Dear colleague,

For a parabolic barrier, transition-state theory built on the Wigner function gives a quantum factor in closed form, and its flux integral breaks down at a definite temperature. I derive both results in the problems below and then apply them to a model of your system, hydrogen hopping on Cu(001) near 200 K.

I take one particle of mass m in thermal equilibrium, without friction, with H = p²/2m + V(q) and β = 1/(k_B T). The potential is smooth. It is zero at the bottom of the reactant well, where V″ = mω₀², and has its maximum V_b at q* = 0, where V″ = −mω_b². I define

u = βħω_b,  u₀ = βħω₀,  T_c = ħω_b/(2πk_B),

so that u = 2πT_c/T. With Ĥ the Hamiltonian operator, the thermal kernel and its unnormalised Wigner function are

K(q,y) = ⟨q + y/2| exp(−βĤ) |q − y/2⟩,

W(q,p) = (1/(2πħ)) ∫ K(q,y) exp(−ipy/ħ) dy.

Integrals without limits run over the whole real line. The premise of the theory is that the rate constant k is the one-way flux F through the barrier top, divided by the partition function Q of the well:

k = F/Q,  F = ∫ (p/m) h(p) W(q*,p) dp.  (1)

Here h(p) is 1 for p > 0 and 0 otherwise.

Problem 1. Find the equation that governs W as β increases from zero.

Solution. The β derivative of exp(−βĤ) is −½[Ĥ exp(−βĤ) + exp(−βĤ) Ĥ]. For the two arguments x = q + y/2 and x′ = q − y/2 of the kernel, ½(∂²/∂x² + ∂²/∂x′²) = ∂²/∂y² + ¼ ∂²/∂q². Therefore

∂K/∂β = (ħ²/2m)(∂²K/∂y² + ¼ ∂²K/∂q²) − ½[V(q + y/2) + V(q − y/2)] K.

The mean of the two potentials is V + V″y²/8 + O(y⁴). The Fourier transform turns ∂/∂y into ip/ħ and y into iħ ∂/∂p, which gives

∂W/∂β = −HW + (ħ²/8)[(1/m) ∂²W/∂q² + V″ ∂²W/∂p²] + O(ħ⁴).  (2)

At β = 0 the kernel is δ(y), so W starts from 1/(2πħ). The omitted terms contain the fourth and higher even derivatives of V, and they vanish for a quadratic potential.

Problem 2. Evaluate the flux through order ħ² for a smooth barrier.

Solution. Put W = exp(−βH)(1 + ħ²χ + …)/(2πħ). The leading term gives the classical flux

F_cl = exp(−βV_b)/(2πħβ),

and I call κ = F/F_cl the quantum factor. At order ħ², equation (2) reads

∂χ/∂β = (1/8)[β²V′²/m + β²p²V″/m² − 2βV″/m].

Integrating from χ = 0 at β = 0, you find

χ = −β²V″/(8m) + β³V′²/(24m) + β³p²V″/(24m²).

At the barrier top V′ = 0 and V″ = −mω_b², so

ħ²χ = u²/8 − (u²/24) βp²/m.

Under the flux weight (p/m) exp(−βp²/2m) on p > 0, the kinetic energy is distributed exponentially with mean 1/β. The mean of βp²/m is thus 2, and

κ = 1 + u²/8 − u²/12 + O(ħ⁴) = 1 + u²/24 + O(ħ⁴).  (3)

To this order the factor depends on the shape of the barrier through ω_b alone.

Problem 3. Find W to all orders in ħ for the barrier V = V_b − mω_b²q²/2, taken as parabolic for all q. Find Q for a harmonic well.

Solution. Write ε = H − V_b and try

W = A exp(−βV_b − bε)/(2πħ),

where A and b depend on β, with A = 1 and b = 0 at β = 0. The square bracket in (2) becomes 2ω_b²(b − b²ε)W. Comparing the terms with and without ε gives

db/dβ = 1 + (ħω_b b/2)²,  d(ln A)/dβ = ħ²ω_b² b/4.

The first equation yields b = 2 tan(u/2)/(ħω_b), and the second then yields A = sec(u/2). Hence

W = [exp(−βV_b)/(2πħ)] sec(u/2) exp[−2 tan(u/2)(H − V_b)/(ħω_b)].  (4)

For the well, replace V_b by 0 and ω_b² by −ω₀². This gives A = sech(u₀/2) and b = 2 tanh(u₀/2)/(ħω₀). The phase-space integral of exp(−bH) is 2π/(bω₀), so

Q = 1/[2 sinh(u₀/2)].  (5)

Problem 4. Insert (4) into the flux integral and find the temperatures at which it converges.

Solution. At the barrier top ε = p²/2m, so

F = [A exp(−βV_b)/(2πħ)] ∫₀^∞ (p/m) exp(−bp²/2m) dp.

The integral equals 1/b for b > 0 and diverges for b ≤ 0. For 0 < u < π the coefficient b is positive, and κ = βA/b becomes

κ = (u/2)/sin(u/2),  0 < u < π.  (6)

Its expansion begins with 1 + u²/24, in agreement with (3). Combining (1), (5) and (6) gives

k = (ω_b/2π) [sinh(u₀/2)/sin(u/2)] exp(−βV_b).  (7)

As u rises to π, both A and b grow without bound, and the solution that started at β = 0 ends. If you nevertheless insert a value π < u < 2π into (4), b is negative: the integrand grows as a Gaussian in p, and the flux integral diverges. The condition u < π means

T > 2T_c = ħω_b/(πk_B).  (8)

The breakdown temperature of the theory for a parabolic barrier is therefore 2T_c.

Problem 5. The factor (6) tends to the finite value π/2 at the breakdown. Which quantity diverges there, and why does it do so at 2T_c rather than at T_c?

Solution. Write F = ρv, where ρ = ∫ W(q*,p) dp is the density at the barrier top and v is the mean of (p/m)h(p) there. The Gaussian integrals of (4), divided by their classical values, are

ρ/ρ_cl = A √(β/b) = √(u/sin u),

v/v_cl = √(β/b) = √[(u/2) cot(u/2)].  (9)

As u rises to π, the density diverges and the mean forward velocity goes to zero, while the product of the two ratios remains (6).

The steep parting of the density and velocity curves near u = π leaves no trace in their product κ, which rises smoothly toward π/2. The figure shows the two ratios (9) and the factor (6) on a logarithmic scale, up to just below the breakdown; they depend on u alone. The vertical lines mark deuterium (u = 2.10) and hydrogen (u = 2.97) at 200 K in the model of Problem 7.

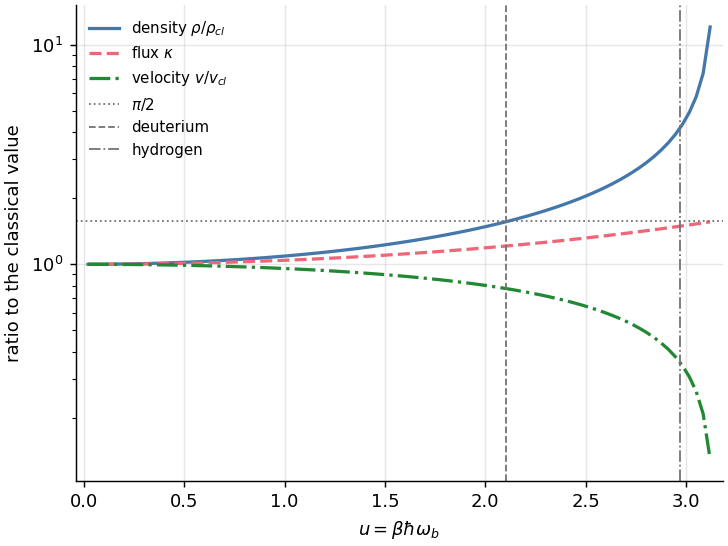

To locate the divergence, use Feynman's path integral. The density ρ = K(q*,0) is a sum over paths q(τ), with 0 ≤ τ ≤ βħ, that start and end at q*. Their weight is exp(−S/ħ), where S is the integral of (m/2)(dq/dτ)² + V over τ. Expanding q(τ) = Σ cₙ sin(nπτ/(βħ)), with n = 1, 2, …, gives

S/ħ = βV_b + [m/(4βħ²)] Σ (n²π² − u²) cₙ².

The integral over each cₙ, divided by its value for ω_b = 0, is [1 − u²/(n²π²)]^(−1/2). By Euler's product for the sine these factors multiply to √(u/sin u), as in (9). The integral over c₁ ceases to converge at u = π.

Now hold the time average of the closed path at q*, and leave its end point free. The modes are then the sine and the cosine of 2πnτ/(βħ), two for each n, and the same reasoning gives

Π [1 − u²/(4π²n²)]^(−1) = (u/2)/sin(u/2).

All these integrals converge for u < 2π, that is, for T > T_c. The factor of two between the temperatures arises because the lowest mode fits half a wave into βħ when the end points are fixed, and a whole wave when the average is fixed.

Problem 6. Compare (6) with the thermal flux transmitted through the same barrier, and decide whether that flux remains finite below 2T_c.

Solution. For the parabolic barrier, Kemble's transmission probability at any real energy E is

P(E) = 1/(1 + s),  s = exp[−2π(E − V_b)/(ħω_b)].

The transmitted flux is (1/(2πħ)) ∫ P(E) exp(−βE) dE. Divide it by F_cl and take s as the variable. Euler's beta integral gives

(u/2π) ∫₀^∞ s^(u/(2π) − 1) ds/(1 + s) = (u/2)/sin(u/2),  0 < u < 2π.  (10)

The upper limit on u comes from large s, that is, from energies far below the top. Above 2T_c the Wigner flux thus equals the transmitted flux. For T_c < T ≤ 2T_c the integral in (1) no longer exists, while the flux transmitted through the barrier, taken as parabolic for all q, remains finite and equals F_cl times (10).

Problem 7. Model hydrogen on Cu(001) as a particle on a rigid square lattice of sites. Along each of the two axes let the potential be V(q) = V_b cos²(πq/a), with an assumed barrier V_b = 0.2 eV and an assumed site spacing a = 0.25 nm. Let the motions along the two axes and along the surface normal be separable, and replace V by its parabolas at the top and at the bottom. The masses are 1.008 amu for hydrogen and 2.014 amu for deuterium.

(a) Find the breakdown temperatures, quantum factors and total hopping rates at 200 K.
(b) What changes if you cool to 180 K?
(c) At what barrier height does the breakdown for hydrogen reach 200 K?

Solution. All the numbers that follow rest on the assumed parameters and belong to this model of the surface.

(a) The curvatures at the top and at the bottom have the same magnitude, 2π²V_b/a², so

ω₀ = ω_b = (π/a) √(2V_b/m).

The partition functions of the other two coordinates cancel between F and Q. Each site has four equivalent exits, so the total hopping rate is Γ = 4k, with k from (7). The results, for hydrogen first and deuterium second, are:

ħω_b: 51.2 meV and 36.2 meV
T_c: 94.5 K and 66.9 K
Breakdown temperature 2T_c: 189 K and 134 K
u at 200 K: 2.97 and 2.10
1 + u²/24: 1.37 and 1.18
κ from (6): 1.49 and 1.21
Γ: 9.49 × 10⁸ s⁻¹ and 4.62 × 10⁸ s⁻¹

Both isotopes satisfy (8), hydrogen with a margin of 11 K. The factor of order ħ² falls short of (6) by 8.2 % for hydrogen and by 2.2 % for deuterium. By (9), the hydrogen factor is the product of a density ratio of 4.17 and a velocity ratio of 0.358. The ratio of the two hopping rates is 2.05; in the classical limit of (7) it is the square root of the inverse mass ratio, 1.41.

(b) At 180 K deuterium has u = 2.33, still below π, and its Wigner flux gives κ = 1.27. Hydrogen has u = 3.30, between π and 2π, so its Wigner flux integral diverges. Its transmitted flux (10) is finite and gives a factor of 1.65.

(c) Setting ħω_b = πk_B T in the expression for ω_b gives

V_b = m a² (k_B T)²/(2ħ²) = 0.224 eV,

which is 12 % above the assumed barrier. The Wigner flux integral of a parabolic barrier converges at 200 K as long as ħω_b stays below πk_B T = 54.1 meV.